# Negative differential resistance in a Townsend discharge: a first-order slip and its repair

A Townsend discharge is a self-sustained direct-current discharge whose space charge is weak enough to leave the field between the electrodes nearly uniform. As the current density $j$ tends to zero, its voltage $V$ tends to the breakdown voltage $V_0$. If $V$ falls as the current grows, the discharge has a negative differential resistance.

The first attempt below to find $V(j)$ is **wrong**. It stops at first order in the space-charge field and finds no shift of the voltage. The mended derivation finds a shift of second order, whose sign is set by the product of pressure and gap width.

## Premises and conventions

A plane cathode lies at $x=0$ and a plane anode at $x=d$. The gas between them has pressure $p$. The symbol $E(x)$ denotes the magnitude of the field, which points toward the cathode. The voltage $V=\int_0^d E\,dx$ and the current density $j$ are counted positive. Primes mean $d/dE$.

The model has five premises.

1. The discharge is steady and one-dimensional, and the gas has a uniform, fixed temperature.
2. An electron makes $\alpha(E)$ ionizing collisions per unit length, where $\alpha$ is a smooth, increasing function of the local field. There is no attachment, recombination or diffusion.
3. Each ion that reaches the cathode releases on average $\gamma$ electrons, with $\gamma$ constant. The anode emits no ions.
4. The ions are singly charged and drift with a constant mobility $\mu_i$. The space charge of the electrons is left out.
5. The ion charge is weak and uniform. The ions are taken to carry the whole current at every $x$ and to move at the speed $\mu_iE_0$, where $E_0=V_0/d$ is the breakdown field.

The last section lifts the uniformity in premise 5.

### The condition for a steady discharge

One electron leaving the cathode grows to $\exp\left(\int_0^d\alpha\,dx\right)$ electrons at the anode. Each added electron leaves one ion behind, and the ions return to the cathode. The number of new cathode electrons per original electron is therefore the loop gain

$$M=\gamma\left[\exp\left(\int_0^d\alpha\,dx\right)-1\right]. \tag{1}$$

A steady state requires $M=1$, that is,

$$\int_0^d\alpha\big(E(x)\big)\,dx=L,\qquad L\equiv\ln\left(1+\frac1\gamma\right). \tag{2}$$

Because $\gamma$ is constant, $L$ has the same value at every current. At zero current the field is uniform and (2) becomes $\alpha_0d=L$, with $\alpha_0=\alpha(E_0)$.

### The field with ion charge

By premise 5 the charge density is $\rho=j/(\mu_iE_0)$. Since the field points along $-x$, Gauss's law gives $dE/dx=-\rho/\varepsilon_0$. The field falls linearly from cathode to anode:

$$E(x)=E_0+\delta E+g\left(\frac d2-x\right),\qquad g=\frac{j}{\varepsilon_0\mu_iE_0}. \tag{3}$$

The last term of $E(x)$ has zero mean over the gap. The mean field is thus $E_0+\delta E$, and the voltage shift is $\delta V=V-V_0=d\,\delta E$. The task is to find the $\delta E$ for which (3) satisfies (2).

A dimensionless measure of the space charge is the tilt $s$, the excess of the cathode field over the mean field in units of $E_0$:

$$s=\frac{gd}{2E_0}=\frac{j}{j_*},\qquad j_*=\frac{2\varepsilon_0\mu_iE_0^2}{d}. \tag{4}$$

Weak charge means $s\ll1$.

### The ionization law and the Paschen curve

Take the Townsend form $\alpha=Ap\exp(-Bp/E)$ with positive constants $A$ and $B$. Its first two derivatives are

$$\alpha'=\alpha\,\frac{Bp}{E^2},\qquad \alpha''=\alpha\,\frac{Bp\,(Bp-2E)}{E^4}. \tag{5}$$

Define $u=Bp/E_0$. The zero-current condition $\alpha_0d=L$ has a solution when $Apd>L$, namely

$$u=\ln\frac{Apd}{L},\qquad V_0=\frac{Bpd}{u}. \tag{6}$$

This is the Paschen curve. Its derivative is $dV_0/d(pd)=B(u-1)/u^2$, so the minimum lies at $u=1$, where $(pd)_{\min}=eL/A$ and $e$ is the base of natural logarithms. Equation (6) can then be written

$$u=1+\ln\frac{pd}{(pd)_{\min}}. \tag{7}$$

### The setting

A parallel-plate chamber holds argon process gas at 1 Torr in a gap of 3 cm. The electrodes are 300 mm in diameter, and the current is taken as uniform over them. Gas and cathode are represented by a model with four assumed parameters:

- $A$ = 12 cm⁻¹ Torr⁻¹
- $B$ = 180 V cm⁻¹ Torr⁻¹
- $\gamma$ = 0.05
- $\mu_i$ = 1000 cm²/(V s) at this pressure

All numerical results below belong to this model and are not measured properties of argon.

The parameters give $L$ = 3.04 and $u$ = 2.47. The breakdown field is $E_0$ = 72.9 V/cm, the breakdown voltage is $V_0$ = 218.6 V, and the current scale is $j_*$ = 3.13 mA/m². The working point is $j$ = 0.5 mA/m², where the tilt is $s$ = 0.160.

## The wrong attempt

**The argument in this section is wrong.** Its lines are labeled W to keep them apart from the valid equations.

The space-charge field is weak, so expand the ionization coefficient about $E_0$ and keep the linear term:

$$\alpha\big(E(x)\big)=\alpha_0+\alpha'(E_0)\left[\delta E+g\left(\frac d2-x\right)\right]. \tag{W1}$$

Insert this in the steady-state condition (2):

$$\alpha_0d+\alpha'd\,\delta E+\alpha'g\int_0^d\left(\frac d2-x\right)dx=L. \tag{W2}$$

The integral vanishes, because the field gained in the cathode half of the gap equals the field lost in the anode half. The first term equals $L$. What remains is $\alpha'd\,\delta E=0$, and since $\alpha'>0$,

$$V(j)=V_0,\qquad \frac{dV}{dj}=0\qquad\textbf{(wrong)}. \tag{W3}$$

The attempt concludes that weak ion charge leaves the characteristic flat at every $pd$, so that a discharge with constant $\gamma$ has no onset of negative differential resistance. For the chamber it predicts 218.6 V at every small current.

## The symptom

A solution must satisfy the equation it came from. Put the claimed answer $\delta E=0$ into the field (3), and evaluate the ionization integral without expanding $\alpha$. The residual is

$$\Delta=\int_0^d\alpha\left(E_0+g\left(\frac d2-x\right)\right)dx-L,$$

and by (1) the loop gain is $M=(1+\gamma)e^{\Delta}-\gamma$. If (W3) were right, $\Delta$ would be zero and $M$ would be one. Numerical integration in the setting gives the following values.

| $j$ (mA/m²) | Tilt $s$ | Residual $\Delta$ | Loop gain $M$ |
|---|---|---|---|
| 0.125 | 0.0399 | 9.38 × 10⁻⁴ | 1.0010 |
| 0.25 | 0.0798 | 0.00377 | 1.0040 |
| 0.5 | 0.160 | 0.0153 | 1.0162 |
| 1 | 0.319 | 0.0642 | 1.0696 |

**The supposed steady state is not steady.** At the working point each generation of electrons is 1.62 % larger than the one before. With the field held fixed, the electron flux would double in about 43 generations.

The table also shows which order is missing. Doubling the current from the first row to the second multiplies $\Delta$ by 4.01. A factor close to four points to a term in $j^2$, which (W1) cannot produce.

The sign of the residual follows without any integration. Two points placed symmetrically about the middle of the gap have fields $E_0+\eta$ and $E_0-\eta$. By (5), $\alpha$ is strictly convex for $E<Bp/2$, and within that range

$$\alpha(E_0+\eta)+\alpha(E_0-\eta)>2\alpha_0\qquad(\eta\neq0).$$

At the working point the largest field, at the cathode, is 84.5 V/cm. This is below $Bp/2$ = 90 V/cm, so every such pair ionizes more than it would in the uniform field. At the two electrodes, for instance, $\alpha$ is 40.5 % above $\alpha_0$ at the cathode and 37.4 % below it at the anode. The field changes cancel, but the ionization changes do not.

## The faulty line

The fault is in **(W1)**, which drops the remainder of the Taylor series before it is known whether the retained space-charge term survives the integration. Given (W1), the steps to (W2) and (W3) are correct algebra.

Point by point the truncation looks safe. At the working point, with $\delta E=0$, the linear term at the cathode is $us$ = 39.4 % of $\alpha_0$. The quadratic term there is $u(u-2)s^2/2$ = 1.48 % of $\alpha_0$. Condition (2), however, contains the integral over the gap. The linear term is odd about the midplane and integrates to zero. The quadratic term is even and keeps one sign, so it becomes the leading effect of the space charge.

The first-order calculation proves that $V(j)$ has no term linear in $j$, which means $dV/dj=0$ at $j=0$. Line (W3) wrongly extends this statement to $j>0$. When the retained order cancels, the expansion has to be carried on to the first order that does not.

## The mended derivation

### Step 1: count the orders

Regard (2), with the field (3), as an equation for $\delta E$ as a function of $g$. It is satisfied at $\delta E=g=0$, where the derivative of its left side with respect to $\delta E$ is $\alpha'd>0$. By the implicit function theorem there is a unique smooth solution $\delta E(g)$ near $g=0$.

The substitution $x\to d-x$ turns $g$ into $-g$ and leaves the integral unchanged. Hence $\delta E(g)$ is even. Its series starts at order $g^2$, and the next term is of order $g^4$. A consistent expansion must therefore keep $g^2$ alongside the first power of $\delta E$.

### Step 2: expand and integrate

With all derivatives taken at $E_0$, replace (W1) by

$$\alpha\big(E(x)\big)=\alpha_0+\alpha'\left[\delta E+g\left(\frac d2-x\right)\right]+\frac{\alpha''}{2}\left[\delta E+g\left(\frac d2-x\right)\right]^2+\dots$$

The two integrals needed are

$$\int_0^d\left(\frac d2-x\right)dx=0,\qquad \int_0^d\left(\frac d2-x\right)^2dx=\frac{d^3}{12}.$$

Condition (2) becomes

$$\alpha_0d+\alpha'd\,\delta E+\frac{\alpha''}{2}\,d\,(\delta E)^2+\frac{\alpha''g^2d^3}{24}+\dots=L.$$

The term in $(\delta E)^2$ is of order $g^4$. The cubic Taylor term adds nothing larger, since its $g^3$ part is odd about the midplane and its $g^2\,\delta E$ part is of order $g^4$. Using $\alpha_0d=L$ and $\delta V=d\,\delta E$ gives

$$\boxed{\;\delta V=-\frac{\alpha''g^2d^3}{24\,\alpha'}+O(g^4)\;} \tag{8}$$

Equation (8) holds for any ionization law that meets premise 2. Using the actual mean field in place of $E_0$ in the definition of $g$ would change $g$ by a relative amount of order $g^2$, which affects the remainder and leaves the leading term as it is.

The result accounts for the symptom. To leading order the residual of the wrong attempt is $\Delta=\alpha''g^2d^3/24$, so that $\delta V=-\Delta/\alpha'$. Where $\alpha$ is convex, the tilted field ionizes too much, and the voltage must fall to bring the loop gain back to one. In the first row of the table this expression gives $\Delta$ = 9.37 × 10⁻⁴, against 9.38 × 10⁻⁴ from the numerical integral.

### Step 3: insert the ionization law

From (5), $\alpha''/\alpha'=(u-2)/E_0$. From (4), $g=2sE_0/d$. To leading order, (8) becomes

$$\delta V=-\frac{u-2}{6}\,V_0\left(\frac{j}{j_*}\right)^2, \tag{9}$$

and the slope of the characteristic is

$$\frac{dV}{dj}=-\frac{\alpha''d^3\,j}{12\,\alpha'\,\varepsilon_0^2\mu_i^2E_0^2}=-\frac{(u-2)\,V_0\,j}{3\,j_*^2}. \tag{10}$$

The characteristic is a parabola that leaves $V_0$ with a horizontal tangent. The wrong attempt found that tangent and took it for the curve.

### Step 4: find the onset

For sufficiently small $j>0$, the slope (10) is negative when $u>2$ and positive when $u<2$. With $u=Bp/E_0$ and (7), the condition for negative differential resistance reads

$$\boxed{\;\frac{E_0}{p}<\frac B2\quad\Longleftrightarrow\quad pd>e\,(pd)_{\min}=\frac{e^2L}{A}\;} \tag{11}$$

The onset lies at 2.718 times the Paschen-minimum value of $pd$. It marks the inflection point of $\alpha(E)$, at $E/p=B/2$, whereas the Paschen minimum lies at $E/p=B$. Between the two, the breakdown voltage already rises with $pd$ while $V(j)$ still rises with current. The mobility sets the size of the shift through $j_*$ and does not enter the criterion.

At the boundary $u=2$ the second-order term vanishes too, so the expansion must go one step further. The fourth derivative obeys $\alpha''''/\alpha'=(u^3-12u^2+36u-24)/E_0^3$, which equals $8/E_0^3$ there. The mean of $g^4(d/2-x)^4$ over the gap is $s^4E_0^4/5$. Dividing the product by $4!$ gives $\delta V=-V_0s^4/15$ at leading order, so at the boundary itself the voltage falls as $j^4$.

## The size of the error in the setting

For the model gas, $(pd)_{\min}$ = 0.690 Torr cm, and the onset (11) lies at 1.87 Torr cm. The chamber has $pd$ = 3 Torr cm, or 4.35 times the Paschen-minimum value. It is on the falling side.

The next table compares the wrong attempt, the mended formula (9), and a numerical solution of (2) with the field (3) in which $\alpha$ is not expanded.

| $j$ (mA/m²) | $\delta V$, wrong attempt (V) | $\delta V$ from (9) (V) | $\delta V$, numerical (V) |
|---|---|---|---|
| 0.125 | 0 | −0.0272 | −0.0273 |
| 0.25 | 0 | −0.109 | −0.110 |
| 0.5 | 0 | −0.436 | −0.449 |
| 1 | 0 | −1.74 | −1.96 |

The numerical shift exceeds (9) in magnitude by 0.19 % in the first row and by 0.76 % in the second. This roughly fourfold growth is what a remainder of order $g^4$ requires. The excess reaches 3.1 % at the working point and 13 % in the last row.

**Error in the voltage.** At the working point the wrong attempt overestimates $V$ by 0.436 V according to (9). That is 0.20 % of $V_0$, so a check of the voltage to one percent would not reveal the slip.

**Error in the slope.** Here the attempt misses the whole effect. The electrode area is $S$ = 707 cm², so the working point carries a current $I=jS$ of 0.0353 mA. The differential resistance is

$$R_d=\frac{dV}{dI}=\frac1S\,\frac{dV}{dj}.$$

Equation (10) gives $R_d$ = −24.7 kΩ, and a central difference of the numerical solution, with a relative current step of 0.01 to each side, gives −26.2 kΩ. The wrong attempt gives zero.

**Error in the trend.** The attempt also misses the change of sign. At the chamber pressure the onset corresponds to a gap of 1.87 cm. The table below varies the gap at that pressure, with the current chosen in each case to give the same tilt $s$ = 0.1.

| Gap (cm) | $pd/(pd)_{\min}$ | $V_0$ (V) | $\delta V$ from (9) (V) | $\delta V$, numerical (V) |
|---|---|---|---|---|
| 1 | 1.45 | 131 | 0.137 | 0.137 |
| 1.5 | 2.17 | 152 | 0.0565 | 0.0556 |
| 3 | 4.35 | 219 | −0.171 | −0.173 |
| 5 | 7.25 | 302 | −0.494 | −0.497 |

All four gaps lie to the right of the Paschen minimum. The voltage rises with current in the two narrow gaps and falls in the two wide ones, as (11) requires.

The gap $d$ is varied continuously in the plot of the shift $\delta V$, with the pressure held at 1 Torr and the tilt at $s$ = 0.1. Equation (9) follows the numerical solution closely and changes sign at $d$ = 1.87 cm, well to the right of the Paschen minimum at 0.690 cm. The wrong attempt gives zero at every gap and so misses both the rise of the voltage in narrow gaps and its fall in wide ones.

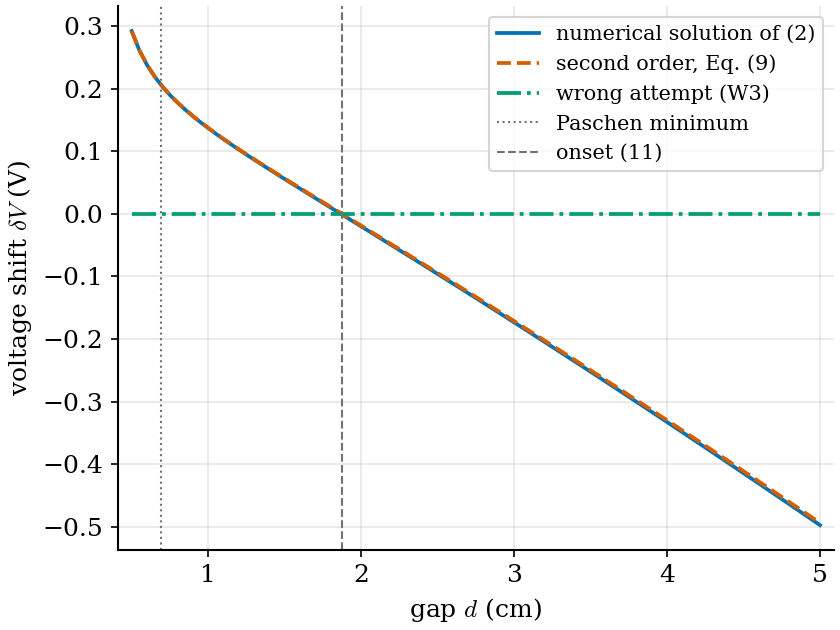

The side on which the chamber lies also depends on the cathode. Solving (11) for $\gamma$ gives

$$\gamma>\gamma_c=\frac{1}{\exp(Apd/e^2)-1}.$$

In the setting, $\gamma_c$ = 0.00772. The assumed $\gamma$ is above this value. A cathode with a yield below $\gamma_c$ would give the same model gas a rising characteristic at small current.

## Lifting the assumption of uniform charge

The criterion (11) survives when the ion charge is weak but not uniform. Write $E(x)=E_0+\delta E+\eta(x)$, where $\eta$ is of order $g$ and has zero mean. Angle brackets denote means over the gap. In the expansion of Step 2 the term linear in $\eta$ again integrates to zero, which leaves

$$\delta V=-\frac{\alpha''d}{2\alpha'}\,\langle\eta^2\rangle+O(g^3). \tag{12}$$

The remainder is now of third order, because the profile need not be odd about the midplane. For uniform charge $\langle\eta^2\rangle=g^2d^2/12$, and the leading term of (8) is recovered. The variance $\langle\eta^2\rangle$ is positive for any nonuniform field, so the sign of the shift is still opposite to that of $\alpha''$.

Premises 1 to 4 fix the profile. Put $\xi=x/d$. At the anode the electrons carry the whole current, so to leading order their current density is $je^{-L(1-\xi)}$. The ions carry the rest, and Gauss's law becomes

$$\frac{dE}{dx}=-g\left[1-e^{-L(1-\xi)}\right].$$

Integration gives

$$\eta=-gd\,\big(h-\langle h\rangle\big),\qquad h(\xi)=\xi-\frac{e^{-L(1-\xi)}}{L}.$$

Let $q=e^{-L}=\gamma/(1+\gamma)$. The variance of $\xi$ is $1/12$. The variance of $e^{-L(1-\xi)}$ is $(1-q^2)/(2L)-(1-q)^2/L^2$, and its covariance with $\xi$ is $(1+q)/(2L)-(1-q)/L^2$. Combining these gives $\langle\eta^2\rangle=\kappa\,g^2d^2/12$, with

$$\kappa=1-\frac{12(1+q)}{L^2}+\frac{6(1-q)(5+q)}{L^3}-\frac{12(1-q)^2}{L^4}. \tag{13}$$

The leading terms of (8), (9) and (10) are each multiplied by this positive factor, which depends on $\gamma$ alone. For the assumed yield, $\kappa$ = 0.539. The onset stays at $pd=e\,(pd)_{\min}$. At the working point, with the $O(g^3)$ remainder of (12) left out, the leading term of the shift is −0.235 V and that of the differential resistance is −13.3 kΩ.